Student: Each pair of isotopes gives one point on a King plot of two spectral lines. You say that higher-order terms of ordinary atomic physics push these points off a straight line, in a pattern that the electrons cannot change. I don't see why the electrons should drop out.

Lecturer: We will derive it twice, once by factorizing a matrix and once by plane geometry and elimination. Both derivations start from the same form of the shift.

THE FORM OF THE SHIFT

Lecturer: Take isotopes of one element with nuclear spin zero, so that there is no hyperfine structure. Describe the nucleus of isotope A by its inverse mass w_A = 1/M_A and by two moments of its charge distribution, ρ_A = ⟨r²⟩ and q_A = ⟨r⁴⟩. Assume that the frequency f_i of line i is a smooth function of these quantities, the same function for every isotope. Expand it about a reference isotope, labelled 0, and keep the terms linear in w and ρ together with one further term:

f_i(A) = f_i(0) + K_i (w_A − w_0) + F_i (ρ_A − ρ_0) + G_i (X_A − X_0).   (1)

K_i is the mass-shift coefficient and F_i the field-shift coefficient. I call the further term a source. It may be the next charge moment, X = q, the second-order field shift, X = (ρ − ρ_0)², or the second-order mass shift, X = (w − w_0)². Since K_i, F_i and G_i are Taylor coefficients at the reference, they depend on the line and not on the isotope.

For a pair p of isotopes A and B, take every difference as A minus B: the shift ν_ip = f_i(A) − f_i(B), and likewise μ_p = w_A − w_B, δρ_p = δ⟨r²⟩ = ρ_A − ρ_B and x_p = X_A − X_B. Then

ν_ip = K_i μ_p + F_i δρ_p + G_i x_p.   (2)

Student: So x is δ⟨r⁴⟩, or (δ⟨r²⟩)², or μ²?

Lecturer: The first, yes. For the other two, a difference of squares gives

x = δρ (ρ_A + ρ_B − 2ρ_0)   or   x = μ (w_A + w_B − 2w_0).

These become (δ⟨r²⟩)² and μ² when B is the reference isotope. For other pairs you need the longer forms, because the shifts from A to B and from B to a third isotope must add. If you prefer x = w_A² − w_B² for the mass term, you have added 2w_0 μ to x, which amounts to a redefinition of K_i.

Student: Suppose line 1 is a clock line of neutral Yb and line 2 belongs to Yb⁺. They have different numbers of electrons. How can they share an equation?

Lecturer: They share the nucleus. M_A is the nuclear mass, and we assume that w, ρ and q are the same in both charge states. The number of electrons then enters the shifts through K_i, F_i and G_i, on which we have put no condition.

Now take μ_p ≠ 0 and divide (2) by it. A prefix m marks a quantity so divided: mν_ip = ν_ip/μ_p. Collect the pairs into columns, with one entry for each pair, and abbreviate

u = mν₁,   v = mν₂,   y = mδ⟨r²⟩,   z = mx.

With 1 standing for the column of ones,

u = K₁·1 + F₁y + G₁z,
v = K₂·1 + F₂y + G₂z.   (3)

The King plot consists of the points (u_p, v_p). If G₁ = G₂ = 0, they lie on the line through (K₁, K₂) with direction (F₁, F₂). To measure a departure from a line, take three pairs a, b, c as the rows of a determinant. Subtracting row a from the other two gives

D_abc = det(u, v, 1) = (u_b − u_a)(v_c − v_a) − (u_c − u_a)(v_b − v_a).   (4)

It vanishes if and only if the three points are collinear. Define N_abc = det(y, z, 1) in the same way, and W = F₁G₂ − F₂G₁. The claim is

det(mν₁, mν₂, 1) = (F₁G₂ − F₂G₁) det(mδ⟨r²⟩, mx, 1),   (5)

or D_abc = W N_abc for short.

FIRST ROUTE: FACTORIZING THE DATA MATRIX

Lecturer: Equations (3) say that each of the columns u, v and 1 is a combination of the columns y, z and 1. That is a matrix product:

(u, v, 1) = (y, z, 1) E.   (6)

The three rows of E are

(F₁, F₂, 0),
(G₁, G₂, 0),
(K₁, K₂, 1).

The first factor in (6) holds nuclear quantities and the second holds electronic ones. For three pairs both are square, and the determinant of a product of square matrices is the product of their determinants. Expand det E along its last column. The single nonzero entry there is the 1 in the corner, and its cofactor is F₁G₂ − F₂G₁. Hence D_abc = W N_abc, which is (5).

Student: That was too quick. The mass shift could be far larger than the source, and K₁ and K₂ have simply disappeared. And where are the terms in G₁G₂?

Lecturer: K_i adds a multiple of the column of ones to u or v. That column is already in the determinant, so the addition changes nothing, whatever its size. The term in G₁G₂ multiplies det(z, z, 1), which has two equal columns and vanishes. The term in F₁F₂ vanishes for the same reason. We made no expansion in G beyond the one in (1).

Student: Then a nonzero G need not bend the plot at all.

Lecturer: Correct. A product vanishes when either factor does. W vanishes when (G₁, G₂) is parallel to (F₁, F₂), so that both lines respond to the same combination of δρ and x. N_abc vanishes when the three nuclear points (y_p, z_p) are collinear. To bend the plot you need both factors to be nonzero.

Student: One determinant is one number. Where is the pattern?

Lecturer: Add a fourth pair d. Equation (6) holds row by row, so it holds for any three rows you select, with the same E. If W and N_abc are nonzero,

D_abd / D_abc = N_abd / N_abc.   (7)

The left side is built from the shifts and the masses. The right side contains no electronic coefficient. Once the masses and the δ⟨r²⟩ are given, the ratio is fixed by x alone, and rescaling x leaves it unchanged. Any two lines with W ≠ 0 give the same ratio. With more pairs, the set of such ratios is the pattern.

Student: Provided there is one source. Suppose two act together.

Lecturer: Let the second have coefficients H_i and the modified column ζ. A determinant is linear in each column, so expanding in u and v and dropping terms with equal columns gives

det(u, v, 1) = W det(y, z, 1) + (F₁H₂ − F₂H₁) det(y, ζ, 1) + (G₁H₂ − G₂H₁) det(z, ζ, 1).

The electronic coefficients now weight different nuclear determinants, and they no longer cancel from a ratio in general. To recover a product, enlarge the matrices. Let there be s sources, with columns z₁, …, z_s and coefficients G_i1, …, G_is. Take s + 1 lines and s + 2 pairs. The data matrix again equals a square nuclear matrix times a square electronic matrix, whose last column is zero apart from the 1 in the corner. Therefore

det(mν₁, …, mν_(s+1), 1) = det C · det(y, z₁, …, z_s, 1),   (8)

where column i of the square matrix C is (F_i, G_i1, …, G_is). For s = 1 this is (5).

Now keep the s sources, but add one more line and one more pair. The data matrix has s + 3 rows and s + 3 columns. Every column is a combination of the s + 2 columns y, z₁, …, z_s and 1, so its rank is at most s + 2, and

det(mν₁, …, mν_(s+2), 1) = 0.   (9)

For s = 0 this is King linearity, with two lines and three pairs. For s = 1 it needs three lines and four pairs, and for s = 2 four lines and five pairs. Each extra line with an extra pair eliminates one source, and (9) requires no knowledge of its size or its pattern.

Student: I see why I need the extra line. Why the extra pair?

Lecturer: With s + 2 pairs you would have s + 3 columns of length s + 2. Those are linearly dependent whatever numbers they contain, so their dependence would test nothing.

The new pair must also be independent of the old ones. If its shifts and its μ are sums or differences of theirs, its row is a linear combination of their rows, and the determinant vanishes for that reason. Since n isotopes supply n − 1 independent differences, a test of (9) takes at least s + 4 isotopes.

SECOND ROUTE: DISPLACED POINTS AND ELIMINATION

Student: I still can't see what happens to an individual point. Can you get the result without the product theorem and without ranks?

Lecturer: Start again from (3). In the nuclear plane, with coordinates y and z, draw the line through the points of pairs a and b, assuming y_a ≠ y_b. Its slope is β = (z_b − z_a)/(y_b − y_a) and its intercept is α = z_a − βy_a. Let h_p be the height of point p above it:

z_p = α + βy_p + h_p,   with h_a = h_b = 0.   (10)

Insert this into (3), and define K_i′ = K_i + αG_i and F_i′ = F_i + βG_i. The point of pair p in the King plot is then

(u_p, v_p) = (K₁′, K₂′) + y_p (F₁′, F₂′) + h_p (G₁, G₂).   (11)

The first two terms trace a straight line, on which the points a and b lie. Every other point is displaced from that line along the one direction (G₁, G₂), by an amount proportional to its own h_p.

Next find twice the signed area of the triangle abc, as base times height. Put S = √(F₁′² + F₂′²) and assume S ≠ 0. The unit vector along the line is e = (F₁′, F₂′)/S, and turning it counterclockwise through a right angle gives the unit normal (−F₂′, F₁′)/S. The vector from a to b is ℓe, with the signed base

ℓ = (y_b − y_a) S.

The vector from a to c is (y_c − y_a) S e + h_c (G₁, G₂). Its first part has no component along the normal, so the signed height is

h_c (F₁′G₂ − F₂′G₁)/S.

In the bracket, β cancels:

(F₁ + βG₁)G₂ − (F₂ + βG₂)G₁ = F₁G₂ − F₂G₁ = W.

Consequently

base × height = W (y_b − y_a) h_c.   (12)

Student: That is an area. You promised me two determinants.

Lecturer: Write both sides in coordinates. The base times the unit normal is the vector from a to b turned through a right angle, namely (−(v_b − v_a), u_b − u_a). Its scalar product with (u_c − u_a, v_c − v_a) is base times height, and it is also the right side of (4). So the left side of (12) is D_abc. On the other side, (10) gives h_c = z_c − z_a − β(y_c − y_a), so

(y_b − y_a) h_c = (y_b − y_a)(z_c − z_a) − (y_c − y_a)(z_b − z_a) = N_abc.

Thus (12) is (5).

Student: You divided twice along the way. What if y_a = y_b, or S = 0?

Lecturer: If any two of the three y values differ, relabel so that those are a and b. Relabelling multiplies D and N by the same sign. If all three are equal, N vanishes, and (3) puts the three points on a line of direction (G₁, G₂), so D vanishes too. If S = 0, then F_i = −βG_i for both lines, which makes W zero. The points a and b then coincide, which makes D zero. Equation (5) holds in each case.

Student: Now show me the pattern in this language.

Lecturer: Assume F₁′ ≠ 0, so that the chord through a and b has the slope F₂′/F₁′. By (11), point p has moved up by h_p G₂ and sideways by h_p G₁. Its vertical offset from the chord is

Δ_p = h_p (G₂ − G₁F₂′/F₁′) = (W/F₁′) h_p.   (13)

The electrons supply one common factor. The nuclei supply the list h_p, and Δ_d/Δ_c = h_d/h_c when Δ_c ≠ 0. Multiplying by μ_p turns the offset into a frequency: μ_p Δ_p is the amount by which the shift of line 2 misses the value predicted by the chord.

Student: And the part α + βy of the source just vanishes?

Lecturer: It changes the line without bending it. For F₁ ≠ 0 the slope changes by

F₂′/F₁′ − F₂/F₁ = βW/(F₁F₁′).

A straight King plot therefore does not prove that G is zero, or that its slope is F₂/F₁.

It also follows that two different sources can have the same pattern. Let each nucleus be a uniformly charged sphere of radius R. Averaging with the weight 3r²/R³ gives ρ = 3R²/5 and q = 3R⁴/7, so q = (25/21)ρ². For pairs that share the reference isotope,

δ⟨r⁴⟩ = (25/21) [2ρ_0 δρ + (δρ)²].

After division by μ, the first term is a multiple of y and contributes nothing to h. For such nuclei the ⟨r⁴⟩ term and the second-order field shift have proportional lists h_p, and they count as one source.

Student: Your chord singles out two pairs. I would fit a line to all the points. Does the statement survive?

Lecturer: With one qualification. For F₁ ≠ 0, solve the first of equations (3) for y and substitute into the second:

v = (K₂ − K₁F₂/F₁)·1 + (F₂/F₁) u + (W/F₁) z.   (14)

Take a least-squares fit against u with equal weights, the u_p not all equal. For any column g it leaves the residuals

Res(g)_p = g_p − ḡ − (u_p − ū) Σ(u − ū)(g − ḡ) / Σ(u − ū)²,

where bars are means and the sums run over the pairs. This operation is linear in g, and it gives zero for g = 1 and for g = u. Applied to (14), it yields

Res(v) = (W/F₁) Res(z).   (15)

Line 2 enters through the prefactor and nowhere else. The qualification concerns line 1, which supplies the abscissa. Shifting or rescaling u does not change Res, so Res(z) is the residual of z fitted against y + (G₁/F₁)z. It becomes a purely nuclear list in the limit G₁/F₁ → 0, provided the y_p are not all equal. The ratios of the chord offsets (13) need no such limit.

Student: With three pairs I get three residuals. Isn't that already a pattern?

Lecturer: It carries no information about which source acts. The residuals obey Σ Res(v)_p = 0 and Σ u_p Res(v)_p = 0. For three pairs these two conditions force them to be proportional to (u_c − u_b, u_a − u_c, u_b − u_a), whatever x is. To compare shapes you need at least four pairs.

Student: And how does this route get rid of a source?

Lecturer: In the way it got rid of y. Let t = mν₃ be the column of a third line, and write W_ij = F_iG_j − F_jG_i, so that W₁₂ = W. The third line obeys its own version of (14):

t = (K₃ − K₁F₃/F₁)·1 + (F₃/F₁) u + (W₁₃/F₁) z.

If W₁₂ ≠ 0, solve (14) for z and insert it here. The coefficient of v becomes W₁₃/W₁₂. That of u becomes (F₃W₁₂ − F₂W₁₃)/(F₁W₁₂), and the numerator equals −F₁W₂₃. Collecting the constants as well,

t = κ·1 − (W₂₃/W₁₂) u + (W₁₃/W₁₂) v,   (16)

with κ = (W₂₃K₁ − W₁₃K₂ + W₁₂K₃)/W₁₂.

The points (u_p, v_p, t_p) lie in a plane. Three pairs with D_abc ≠ 0 fix its three constants, and a fourth pair tests it.

For s sources, repeat the step. Choose an unused line in which the next nuclear column has a nonzero coefficient, solve for that column, and substitute into the remaining lines. Each step uses one line and removes one column. After s + 1 steps, y and all the sources are gone, and line s + 2 is a constant plus a linear combination of the others. That relation has s + 2 constants, so s + 2 pairs fix it and pair s + 3 tests it. Each source costs one line and one pair.

A MODEL WITH NUMBERS

Student: I want to see both routes give the same number.

Lecturer: Take a model patterned on ytterbium, with line 1 standing for a clock line of the neutral atom and lines 2 and 3 for lines of the singly charged ion. Every input is an assumed round value, so the results belong to the model and not to ytterbium. All four pairs share a reference nucleus of mass 168 amu. The assumed mass of the other nucleus, δ⟨r²⟩ and δ⟨r⁴⟩ are:

Pair a: 170 amu, 0.15 fm², 10.0 fm⁴
Pair b: 172 amu, 0.29 fm², 19.5 fm⁴
Pair c: 174 amu, 0.40 fm², 27.0 fm⁴
Pair d: 176 amu, 0.50 fm², 33.5 fm⁴

The two moments are chosen independently, without the relation for uniform spheres. Begin with the single source x = (δ⟨r²⟩)². The assumed K, F and G are:

Line 1: -300 GHz amu, -10 GHz/fm², 2 MHz/fm⁴
Line 2: -1700 GHz amu, -15 GHz/fm², 4 MHz/fm⁴
Line 3: 5000 GHz amu, 40 GHz/fm², -5 MHz/fm⁴

Computing the shifts from (2) and putting them into (4) gives D_abc = −337.5 GHz² amu².

The first route has W = −0.0100 GHz²/fm⁶ and N_abc = 3.375 × 10⁴ amu² fm⁶. Their product is −337.5 GHz² amu².

The second route has y_b − y_a = 47.04 amu fm² and h_c = 717.4 amu fm⁴, and (12) gives −337.5 GHz² amu². By (13), line 2 misses the chord by −147 kHz for pair c and by −321 kHz for pair d.

Student: Could those four pairs tell the three sources apart?

Lecturer: In this model, yes, if one acts at a time. The ratio (7) is 2.08 for δ⟨r⁴⟩, 1.65 for (δ⟨r²⟩)² and 1.56 for μ². These are three different values, and none of them depends on K, F or G.

Compare the offsets Δ_p/Δ_c from the model's shifts of lines 1 and 2, drawn as points, with the purely nuclear lists h_p/h_c of the three sources, joined by straight segments to guide the eye. All agree at pairs a, b and c by construction, because the chord passes through a and b, and c sets the scale. They separate only at pair d, where the point lies at 1.65, on the pattern of (δ⟨r²⟩)², the source we put in.

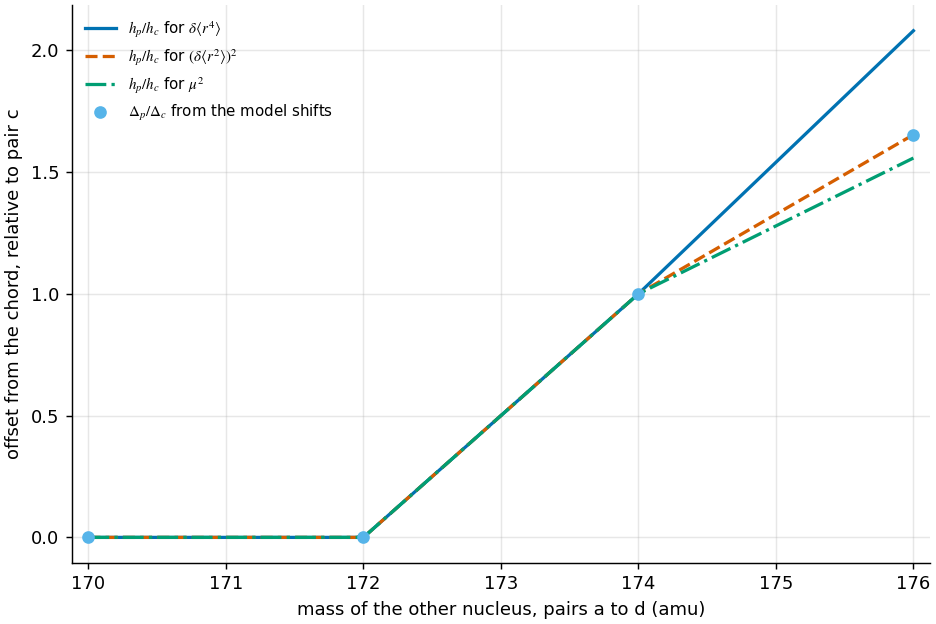

Now bring in line 3, still with the source (δ⟨r²⟩)². The plane through the points a, b and c has the coefficient -8.5 for u and 3.0 for v, as (16) requires, and point d lies in it.

Student: Then the third line has hidden the very thing I was measuring. What is left to see?

Lecturer: A second source. Add δ⟨r⁴⟩, with assumed coefficients H_i of 10, 14 and -30 MHz/fm⁴ for the three lines. Let ε be the amount by which t_d misses the new plane through a, b and c. Subtracting that plane from the column t leaves (0, 0, 0, ε) and does not change det(u, v, t, 1). Expansion along that column gives det(u, v, t, 1) = −ε D_abc, where D_abc now includes both sources. By (8) with s = 2,

ε = −det C · det(y, z, ζ, 1)/D_abc.

In the model, the shift of line 3 for pair d misses the plane by μ_d ε = 1.34 MHz. By (9), a fourth line and a fifth pair would eliminate this source as well.

WHAT EACH ROUTE ASSUMES

Student: The two routes agree, but they could be wrong together. What do they share?

Lecturer: They share equation (2) and its extension to s sources. Each term must be an electronic coefficient, the same for all isotopes, times a nuclear quantity, the same for all lines. The list of terms must be complete. All lines must be taken on the same isotope pairs, with the same nonzero μ_p, and we have treated the shifts and masses as free of error. Neither route needs G to be small, and neither needs the lines to belong to the same charge state.

Student: What does the first route add?

Lecturer: The product theorem for determinants and the bound on the rank of a set of columns. It divides by nothing after μ_p, so (5), (8) and (9) hold for all values of the coefficients. The ratio (7) needs W ≠ 0 and N_abc ≠ 0. This route delivers determinants, for which the numbers of lines and pairs must be matched to make the matrices square.

Student: And the second?

Lecturer: It uses the area of a triangle and substitution, and it has to divide. The area argument needs y_a ≠ y_b and S ≠ 0, and we treated the excluded cases separately. The chord offsets need F₁′ ≠ 0. The fitted residuals need F₁ ≠ 0 and values of u that are not all equal, and we derived them for equal weights. Each elimination needs a nonzero coefficient to divide by, such as W₁₂ in (16). In return, this route gives the offset of every point, for any number of pairs, and the coefficients of the plane.

Student: So if three lines and four pairs give a nonzero determinant, have I found something beyond the Standard Model?

Lecturer: You have shown that one source is not enough. The model just produced such a determinant from δ⟨r⁴⟩ and (δ⟨r²⟩)², with no new interaction. Neither derivation used the physical origin of x, so any term of the product form obeys the same equations, and attributing a pattern to a particular source takes independent knowledge of its x. Conversely, a vanishing determinant does not exclude a second source. By (8), that source goes unseen if its electronic coefficients make det C zero, or if its nuclear column is a combination of y, z and 1.